Picture a molecule's energy as a landscape with two equally deep valleys and a pass 50 kJ/mol above them. A cheaper calculation supplies a tilted copy. We use the copy only to locate the valleys and the pass, then measure their heights on the better landscape. This invented example has just one direction of travel.

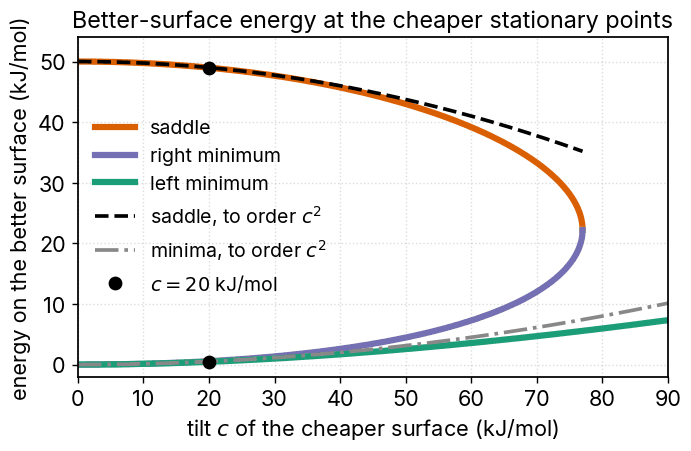

Begin at the left edge with green, the left valley, and orange, the pass. Both curves start out level, because the ground is flat at a valley floor and at the top of a pass: a slight misplacement costs almost no height. Then green rises and orange sinks, so the climb between them comes out too small on both counts.

At the black dots, the climb is short by about 1.5 kJ/mol. The broken lines extend the rule for small tilts: three times the tilt, nine times the error. At 60, that means about 13.5 kJ/mol missing. Check the gap between orange and green there: it is roughly 36 instead of 50.

Now add purple, the right valley. Follow it until it meets orange, and read the tilt below. There the copy's pass and right valley merge. Tilt further, and the copy has no right valley left to find, though the better landscape still does.